SOLUTION KEY
Equilibrium fraction of oxygen vacancies paired with aluminium in Al-doped TiO₂

QUESTION

A rutile TiO₂ gate oxide holds oxygen vacancies at total density V = 2 × 10¹⁹ cm⁻³ and aluminium on cation sites at total density X = 3 × 10¹⁹ cm⁻³. Both totals include the paired defects. A vacancy and an aluminium atom on a neighbouring cation site form a pair, with an assumed binding energy E_b = 0.5 eV. Find the fraction θ of vacancies that are paired in equilibrium at T = 700 K.

PREMISES AND CONVENTIONS

1. E_b is positive and is the energy released when a separated vacancy and aluminium atom become neighbours. It has the same value for every neighbouring cation site. Vibrational and electronic contributions to the free energy of pairing are set to zero.

2. The totals V and X are fixed: the oxide exchanges neither oxygen nor aluminium with its surroundings. Charge states are fixed too.

3. The defects are dilute. Blocking of sites by other defects is neglected, so all sites are counted as available. Unpaired defects do not interact, and clusters larger than one vacancy with one aluminium atom are excluded.

4. The model lattice has an assumed 2 cation sites and 4 oxygen sites per tetragonal cell, and each oxygen site has an assumed z = 3 cation neighbours. A pair centred on a given oxygen site therefore has z orientations.

5. The cell volume is a²c, with a = 4.59308 Å and c = 2.95889 Å (compiled values, Burdett 1987, 295 K). The model keeps this volume at the temperature of the question.

The density of cation sites is N_s = 3.20 × 10²² cm⁻³, and that of oxygen sites is N_O = 6.41 × 10²² cm⁻³. The occupied site fractions are X/N_s = 9.36 × 10⁻⁴ and V/N_O = 3.12 × 10⁻⁴. Below, p is the density of pairs, k is the Boltzmann constant, and θ = p/V.

WRONG ATTEMPT: THE ANSWER REACHED HERE IS FALSE

Line 1. The unpaired densities are V − p and X − p.

Line 2. Mass action gives (V − p)(X − p) = Kp, with K = (N_s/z) exp(−E_b/kT) = 2.68 × 10¹⁸ cm⁻³.

Line 3. Expansion gives p² − Sp + VX = 0, with S = V + X + K = 5.27 × 10¹⁹ cm⁻³.

Line 4. "A density must be positive. The plus sign in the quadratic formula secures this, so
p = [S + √(S² − 4VX)]/2."

Line 5. "The pair density is p = 3.60 × 10¹⁹ cm⁻³, and the paired fraction is θ = 1.80."

False answer: θ = 1.80.

THE SYMPTOM

A fraction of a population cannot exceed one, yet line 5 pairs more vacancies than the oxide contains. The density of unpaired vacancies would be

V − p = −1.60 × 10¹⁹ cm⁻³,

and that of unpaired aluminium would be

X − p = −6.03 × 10¹⁸ cm⁻³.

Both are negative.

Putting the false answer back into line 2 does not reveal the error. The two negative densities have a positive product, and this product equals Kp. The equation in line 2 must therefore be accompanied by the conditions V − p ≥ 0 and X − p ≥ 0.

A second symptom appears when the aluminium is removed. For X = 0 the formula in line 4 gives p = V + K, a positive density of vacancy–aluminium pairs in an oxide without aluminium.

THE FAULTY LINE

Line 4 is at fault. Its argument is that p must be positive, but this does not select a root. The product of the two roots is VX and their sum is S. Both quantities are positive, and the roots are real, as shown in step 3 below. Both roots are therefore positive. The condition that separates them is that p may not exceed the density of the scarcer species.

Lines 1 to 3 stand. The derivation below justifies line 2 and replaces line 4.

MENDED DERIVATION

Step 1. Chemical potentials.

Place n identical dilute defects on M available configurations. The number of arrangements is Mⁿ/n!. With Stirling's formula for large n, the free energy is

F = ng + kT n[ln(n/M) − 1],

where g is the energy of one defect. Differentiation with respect to n gives the chemical potential

μ = g + kT ln(n/M).

Per unit volume, an unpaired vacancy has N_O configurations, an unpaired aluminium atom has N_s, and a pair has zN_O. With g_V and g_X for the separated defects, a pair has energy g_V + g_X − E_b. Hence

μ_V = g_V + kT ln[(V − p)/N_O]
μ_X = g_X + kT ln[(X − p)/N_s]
μ_p = g_V + g_X − E_b + kT ln[p/(zN_O)].

Step 2. Mass action.

Forming one pair removes one unpaired vacancy and one unpaired aluminium atom. The free energy per unit volume therefore changes with p as

dF/dp = μ_p − μ_V − μ_X = kT ln{Kp/[(V − p)(X − p)]},

where

K = (N_s/z) exp(−E_b/kT).

The oxygen site density N_O has cancelled. The site density left in K is that of the cations, and z is the number of cation neighbours of one oxygen site.

Equilibrium requires dF/dp = 0, so

(V − p)(X − p) = Kp.

The logarithms in step 1 require 0 < p < V and p < X. These inequalities belong to the result as much as the equation does.

Inside this interval the second derivative is

d²F/dp² = kT[1/p + 1/(V − p) + 1/(X − p)],

which is positive. The slope dF/dp runs from −∞ at p → 0 to +∞ as p approaches the smaller of V and X. There is thus one equilibrium, and it is a minimum of the free energy.

Step 3. The two roots.

The quadratic p² − Sp + VX = 0 has the discriminant

D = S² − 4VX = (V − X)² + 2K(V + X) + K².

Every term is non-negative and K² is positive, so there are two distinct real roots:

p₋ = (S − √D)/2 and p₊ = (S + √D)/2.

Step 4. Selecting the root.

Define q(p) = (V − p)(X − p) − Kp. This is the same quadratic, and it opens upwards. Its values at three points are

q(0) = VX > 0
q(V) = −KV < 0
q(X) = −KX < 0.

Since q is negative between its roots and nowhere else, both V and X lie between p₋ and p₊. The smaller root lies below the scarcer species, and the larger root lies above even the more abundant one. The minus sign is therefore required for every positive V, X and K:

p = [S − √(S² − 4VX)]/2.

Multiplying numerator and denominator by S + √D gives the equivalent form

p = 2VX/(S + √D),

which shows directly that p is positive and that it vanishes when X = 0.

Step 5. The paired fraction.

Division by V gives

θ = [S − √(S² − 4VX)]/(2V) = 2X/(S + √D).

For the oxide in the question,

√D = 1.94 × 10¹⁹ cm⁻³
p = 1.67 × 10¹⁹ cm⁻³
θ = 0.833.

The unpaired densities are V − p = 3.35 × 10¹⁸ cm⁻³ and X − p = 1.33 × 10¹⁹ cm⁻³. Both are positive.

Correct answer: θ = 0.833. It is the model's value for the assumed binding energy.

SIZE OF THE ERROR

The false pair density exceeds the correct one by

p₊ − p₋ = √D = 1.94 × 10¹⁹ cm⁻³.

The paired fraction is therefore too large by √D/V = 0.969. As a ratio, the false answer is 2.16 times the correct one.

Stronger binding does not remove this error. Because K is positive, the expression for D in step 3 gives √D > |V − X|. With the totals in the question, the error in θ exceeds |V − X|/V = 0.500 for every finite binding energy.

The false root also reverses the effect of binding. Solving the mass-action equation for K gives

K = (V − p)(X − p)/p, so dK/dp = 1 − VX/p².

Since p₋p₊ = VX and p₋ < p₊, it follows that p₋² < VX < p₊². Hence p₋ falls as K rises, while p₊ rises with K. Stronger binding lowers K: it raises the correct fraction and lowers the false one. Two further assumed binding energies show this at the same temperature and totals:

E_b = 0.3 eV: correct θ = 0.252, false θ = 5.94
E_b = 0.5 eV: correct θ = 0.833, false θ = 1.80
E_b = 0.7 eV: correct θ = 0.991, false θ = 1.51

The correct root stays below θ = 1 while the false root stays above it throughout the plotted range of binding energy E_b. The temperature is held at T = 700 K and the totals at V = 2 × 10¹⁹ cm⁻³ and X = 3 × 10¹⁹ cm⁻³. As binding strengthens, the correct fraction rises towards 1 and the false one falls, but the two curves never meet.

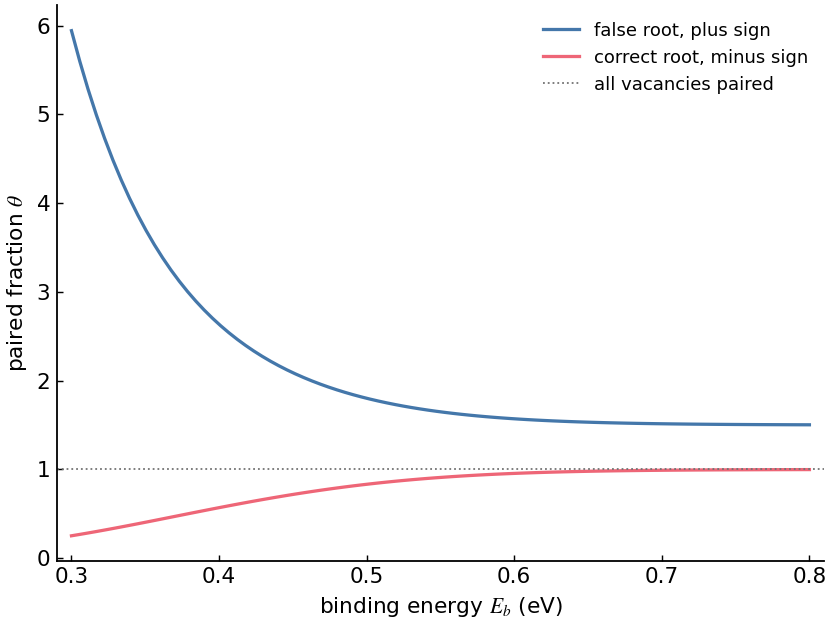

FINAL CHECK: ALUMINIUM NEEDED FOR A CHOSEN FRACTION

The mass-action equation can be solved for X without a square root. Setting p = θV, with 0 < θ < 1, gives

(1 − θ)(X − θV) = Kθ,

and therefore

X = θV + Kθ/(1 − θ).

The first term is the aluminium held in pairs. The second is the unpaired aluminium that keeps those pairs in equilibrium. Both are positive, so this solution belongs to the root p₋.

For a target of θ = 0.95, with V, T and the original E_b unchanged, the required total is X = 7.00 × 10¹⁹ cm⁻³. Of this, 1.90 × 10¹⁹ cm⁻³ is paired and 5.10 × 10¹⁹ cm⁻³ is unpaired. Inserting this X into the formula of step 5 returns θ = 0.950, which confirms both the sign of the square root and the inversion.